Dear colleague,

An arsenic cluster that forms around a vacated lattice site sends one silicon atom into the interstices of the crystal. The excess of self-interstitials that such clustering sustains in a thin silicon film on buried oxide follows from a balance between their creation in the film and their loss at its free surface. For a uniform clustering rate G in a film of thickness L, the steady excess at depth x is G(Lx − x²/2)/D, and its largest value is GL²/(2D), reached at the buried oxide. Here is the derivation from its premises, followed by the conditions under which a clustering rate that fades with time still gives this profile.

1. PREMISES AND CONVENTIONS

The depth x is measured from the free surface, x = 0, to the buried oxide, x = L. All quantities are uniform along the film plane, so x is the one spatial coordinate.

(a) One cluster takes up m active arsenic atoms and ejects one self-interstitial. In symbols,

m As + Si → AsₘV + I,

where As is a substitutional arsenic atom, Si a silicon atom on its lattice site, V the vacancy it leaves, and I the interstitial it becomes.

(b) G is the number of clusters formed per volume and time. It has the same value at every depth of the film. Since each event removes m active arsenic atoms, the active concentration falls at the rate mG. A measured rate of arsenic deactivation must therefore be divided by m before it is used as G.

(c) The interstitial concentration is C(x,t), and its equilibrium value is C*. The excess is c = C − C*. C* is uniform and constant in time.

(d) Interstitials move by Fick diffusion with a coefficient D that is uniform and constant in time. The flux J, counted positive towards larger x, is

J = −D ∂C/∂x = −D ∂c/∂x.

The second form holds because C* is uniform.

(e) Inside the film, interstitials are neither trapped nor recombined with vacancies, and formed clusters do not dissolve. Clustering is then the one net source, and the boundaries decide the loss.

(f) The free surface is an ideal sink: it keeps C at C*, so c(0,t) = 0.

(g) The buried oxide reflects interstitials: J(L,t) = 0, so ∂c/∂x = 0 at x = L.

2. THE BALANCE EQUATION

Take a slice between x and x + Δx, of unit area. Interstitials enter at the rate J(x), leave at the rate J(x + Δx), and are created at the rate GΔx. Hence

Δx ∂C/∂t = J(x) − J(x + Δx) + GΔx.

Dividing by Δx and letting Δx go to zero gives

∂C/∂t = −∂J/∂x + G.

With premises (c) and (d) this becomes

∂c/∂t = D ∂²c/∂x² + G.

3. THE STEADY PROFILE

In the steady state the left side vanishes, so dJ/dx = G. Integrate this from x to L:

J(L) − J(x) = G(L − x).

The oxide makes J(L) zero, and therefore

J(x) = −G(L − x).

The minus sign says that interstitials flow towards the free surface. The magnitude says that the flux through the plane x carries everything created beneath that plane. At the surface it is GL, the total creation rate per area.

Fick's law turns the flux into a slope:

dc/dx = G(L − x)/D.

Integrate from the surface, where c = 0, to the depth x:

c(x) = (G/D) ∫₀ˣ (L − y) dy = G(Lx − x²/2)/D.

Both boundary conditions have been used and no constant is left free, so this is the one steady solution. The slope is positive for x < L and zero at x = L. The excess therefore rises all the way to the oxide, where

c_max = c(L) = GL²/(2D).

Completing the square gives a form convenient for comparing depths:

c(x) = c_max [1 − (1 − x/L)²].

At half depth the excess is 3/4 of its maximum. The number of excess interstitials per area is

N = ∫₀ᴸ c dx = (G/D)(L³/2 − L³/6) = GL³/(3D),

so the depth average N/L is 2/3 of c_max. A probe that averages over the whole film reports this smaller value, while a thin marker next to the oxide reports c_max.

4. THE SAME PROFILE FROM SINGLE SOURCES

The profile can also be assembled from sources at individual depths, which shows what each part of the film contributes.

Let one interstitial per area and time be created in the plane y. Beneath that plane there is no source and the oxide passes no flux, so J = 0 and the excess is flat. Above it, the whole unit flux runs to the surface, so J = −1 and the slope is 1/D. Starting from zero at the surface, the excess caused by this source is

g(x,y) = min(x,y)/D,

where min(x,y) is the smaller of the two depths. The balance equation is linear, so the excesses of all sources add:

c(x) = G ∫₀ᴸ g(x,y) dy = (G/D) [∫₀ˣ y dy + ∫ₓᴸ x dy]
= (G/D) [x²/2 + x(L − x)] = G(Lx − x²/2)/D.

This agrees with Section 3.

The function g also gives the mean time w(y) for which an interstitial created at depth y stays in the film. In the steady state, the number present equals the creation rate times the mean stay. For the unit source at y, the number present per area is the integral of g over x:

w(y) = (1/D) [∫₀ʸ x dx + ∫ᵧᴸ y dx] = (Ly − y²/2)/D.

Comparison with the profile yields c(x) = G w(x). The excess at a depth is the clustering rate multiplied by the mean time an interstitial born at that depth needs to reach the surface. The largest excess lies at the oxide because interstitials born there have the longest mean stay, L²/(2D).

A second consequence concerns arsenic that does not fill the film. Suppose clusters form at the rate G down to a depth h < L, and none form beneath it. For every x ≥ h, all sources lie above x, and the sum becomes

c = (G/D) ∫₀ʰ y dy = Gh²/(2D).

The excess is then flat from h to the oxide. Its height is set by the depth of the clustering region, and the silicon beneath leaves it unchanged in the steady state.

5. WHAT THE IDEAL SURFACE REQUIRES

Replace premise (f) by a surface that removes interstitials at the finite rate k c(0) per area, where k has the unit of a velocity. The flux derivation in Section 3 did not use the surface condition, so GL still arrives there. The steady state demands

k c(0) = GL, or c(0) = GL/k.

The slope is also unchanged, so the whole profile is lifted by this amount:

c(x) = GL/k + G(Lx − x²/2)/D.

As k grows without bound, the first term vanishes and the ideal-sink result returns. The ratio of the lift to the ideal maximum is

(GL/k)/(GL²/(2D)) = 2D/(kL).

The ideal-sink premise thus amounts to k being large compared with 2D/L. At fixed k and D this demand becomes harder to meet as the film gets thinner.

The two terms can be separated with films of different thickness that share the same G, D and k. Dividing the excess at the oxide by GL gives

c(L)/(GL) = 1/k + L/(2D).

Plotted against L, this quantity is a straight line. Its intercept is 1/k and its slope is 1/(2D).

6. HOW LONG THE STEADY STATE TAKES

Let clustering begin at t = 0 with constant G in a film that has no excess. Write c_s(x) for the steady profile and u = c_s − c for the part still missing. Subtracting the two balance equations removes G:

∂u/∂t = D ∂²u/∂x², with u = 0 at x = 0 and ∂u/∂x = 0 at x = L.

The functions sin(κⱼx) satisfy both boundary conditions when cos(κⱼL) = 0, that is, for

κⱼ = (2j + 1)π/(2L), j = 0, 1, 2, …

They form a complete orthogonal set for these conditions, and the integral of each squared function over the film is L/2. Each one decays as exp(−Dκⱼ²t). At t = 0 the missing part is the whole of c_s, so its coefficients are

bⱼ = (2/L) ∫₀ᴸ c_s sin(κⱼx) dx.

Integrate by parts twice. The boundary terms vanish because c_s and the sine are zero at the surface, while their slopes are zero at the oxide. Since c_s″ = −G/D,

∫₀ᴸ c_s sin(κⱼx) dx = (G/(Dκⱼ²)) ∫₀ᴸ sin(κⱼx) dx = G/(Dκⱼ³).

Hence bⱼ = 2G/(DLκⱼ³). At the oxide sin(κⱼL) = (−1)ʲ, and the excess there is

c(L,t) = c_max [1 − Σⱼ (−1)ʲ 4/(κⱼL)³ exp(−Dκⱼ²t)].

At t = 0 the sum equals 1, as the empty film requires. Its terms alternate in sign and shrink as j grows. The sum is therefore positive and no larger than its first term, (32/π³) exp(−t/t₀), where

t₀ = 1/(Dκ₀²) = 4L²/(π²D).

The approach to the steady maximum is governed by t₀, which grows as the square of the film thickness.

The decay of the missing part u is what carries the empty film to the steady profile: the excess c = c_s − u, divided by c_max, is plotted against x/L at three times after clustering begins and in the steady state, for constant G, an ideal surface sink and a reflecting oxide. At each time the excess rises from zero at the surface to its largest value at the oxide. The part still missing is also largest at the oxide, and it shrinks as time passes.

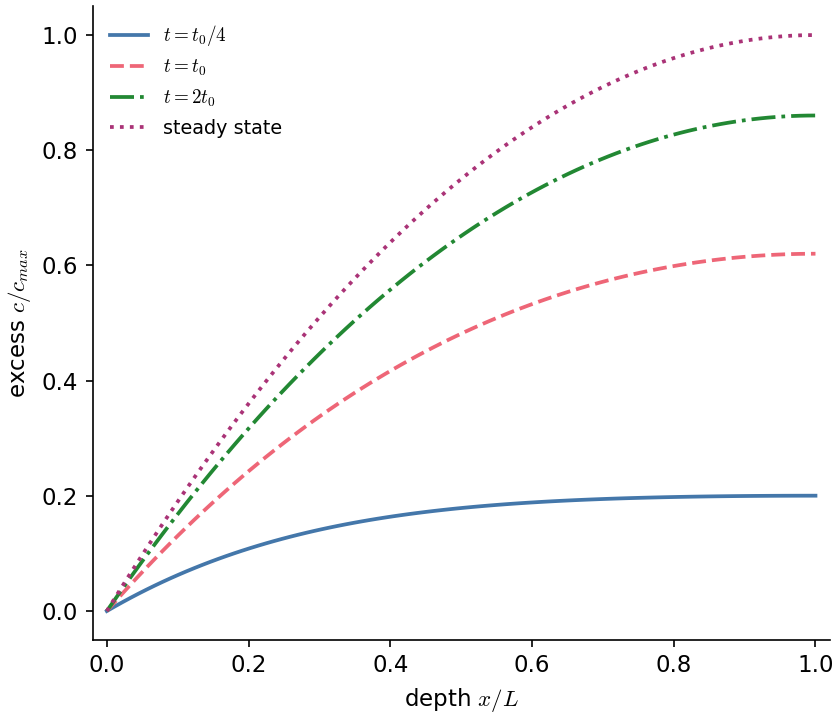

7. A CLUSTERING RATE THAT FADES

The supply of active arsenic is finite, so G cannot stay constant for ever. Let the active concentration exceed its final plateau by A at the start, and let this surplus decay as A exp(−t/τ) at every depth. Its rate of loss is (A/τ) exp(−t/τ). Division by m gives the cluster rate

G(t) = G₀ exp(−t/τ), with G₀ = A/(mτ).

Look for an excess that fades in step with the source, c = f(x) exp(−t/τ). The balance equation becomes

D f″ + f/τ + G₀ = 0, with f(0) = 0 and f′(L) = 0.

Set q = 1/√(Dτ). A constant solution of the equation is −G₀τ. To it one may add a multiple of cos[q(L − x)], which has zero slope at the oxide. The surface condition fixes the multiple:

f(x) = G₀τ {cos[q(L − x)]/cos(qL) − 1}.

I take θ = qL = L/√(Dτ) smaller than π/2, which is the same as τ > t₀. Then f is positive inside the film and rises up to the oxide, as the steady profile does. Its value there is G₀τ(1/cos θ − 1).

Compare this with the quasi-steady value, obtained by putting the momentary rate G(t) into the steady formula. The factors exp(−t/τ) cancel in the ratio, and since L²/D = τθ²,

R = f(L)/[G₀L²/(2D)] = 2(1/cos θ − 1)/θ².

The expansion 1/cos θ = 1 + θ²/2 + 5θ⁴/24 + … gives

R = 1 + 5θ²/12 + …

The true excess lies slightly above the quasi-steady value when θ is small. The interstitials present were created a little earlier, when the rate was higher. As θ tends to zero, R tends to 1 and the formula of Section 3 holds with G = G(t).

A film that starts without excess also carries a starting transient. This missing part obeys the source-free equation of Section 6 and begins as f(x). Multiplying the equation for f by sin(κⱼx) and integrating gives its coefficients

fⱼ = 2G₀/[DLκⱼ(κⱼ² − q²)].

Because q < κ₀, these are positive and shrink as j grows. At the oxide the terms alternate again, so the first one bounds the missing part. Divided by the quasi-steady maximum at time t, this bound is

B(t) = 4/{(π/2)[(π/2)² − θ²]} exp(−t/t₀ + t/τ).

Since τ > t₀, the bound goes to zero. The quasi-steady formula at the oxide therefore needs two conditions: small θ, and a time long enough for B to be small.

8. A FILM OF 50 NM

Take an arsenic-doped model film of silicon on insulator with L = 50 nm, annealed at constant temperature, and ask for the excess at t = 100 s. The material parameters are assumed for this model:

surplus active arsenic at the start, A = 10¹⁹ cm⁻³ (assumed)
arsenic atoms per cluster, m = 4 (assumed)
decay time of the surplus, τ = 1000 s (assumed)
interstitial diffusion coefficient, D = 10⁻⁸ cm²/s (assumed)
equilibrium interstitial concentration, C* = 10¹⁰ cm⁻³ (assumed)

First, the time scales. The slowest transient has

t₀ = 4L²/(π²D) = 0.00101 s,

and the fading of the source enters through

θ² = L²/(Dτ) = 2.50 × 10⁻⁶.

The resulting correction is R − 1 = 1.0 × 10⁻⁶. The starting transient, bounded by B(t), is smaller still at the chosen time. Both conditions of Section 7 are met, and the steady formula may be used with the momentary rate.

That rate is

G = [A/(mτ)] exp(−t/τ) = 2.26 × 10¹⁵ cm⁻³ s⁻¹.

The largest excess, at the buried oxide, follows as

c_max = GL²/(2D) = 2.83 × 10¹² cm⁻³.

The depth average is 2/3 of this, 1.89 × 10¹² cm⁻³. The supersaturation at the oxide is

C/C* = 1 + c_max/C* = 284.

The same numbers show where the ejected atoms have gone. Up to time t, clustering has ejected (A/m)[1 − exp(−t/τ)] = 2.38 × 10¹⁷ interstitials per cm³ of film. The fraction still present as excess is 7.9 × 10⁻⁶; the rest has left through the free surface.

The ideal-sink premise can be put in numbers as well. The velocity with which k must be compared is 2D/L = 0.00400 cm/s. A surface with k equal to this velocity would add a uniform excess as large as c_max and double the value at the oxide. With the ideal surface assumed here, this model film has its maximum excess of 2.83 × 10¹² cm⁻³ at the buried oxide.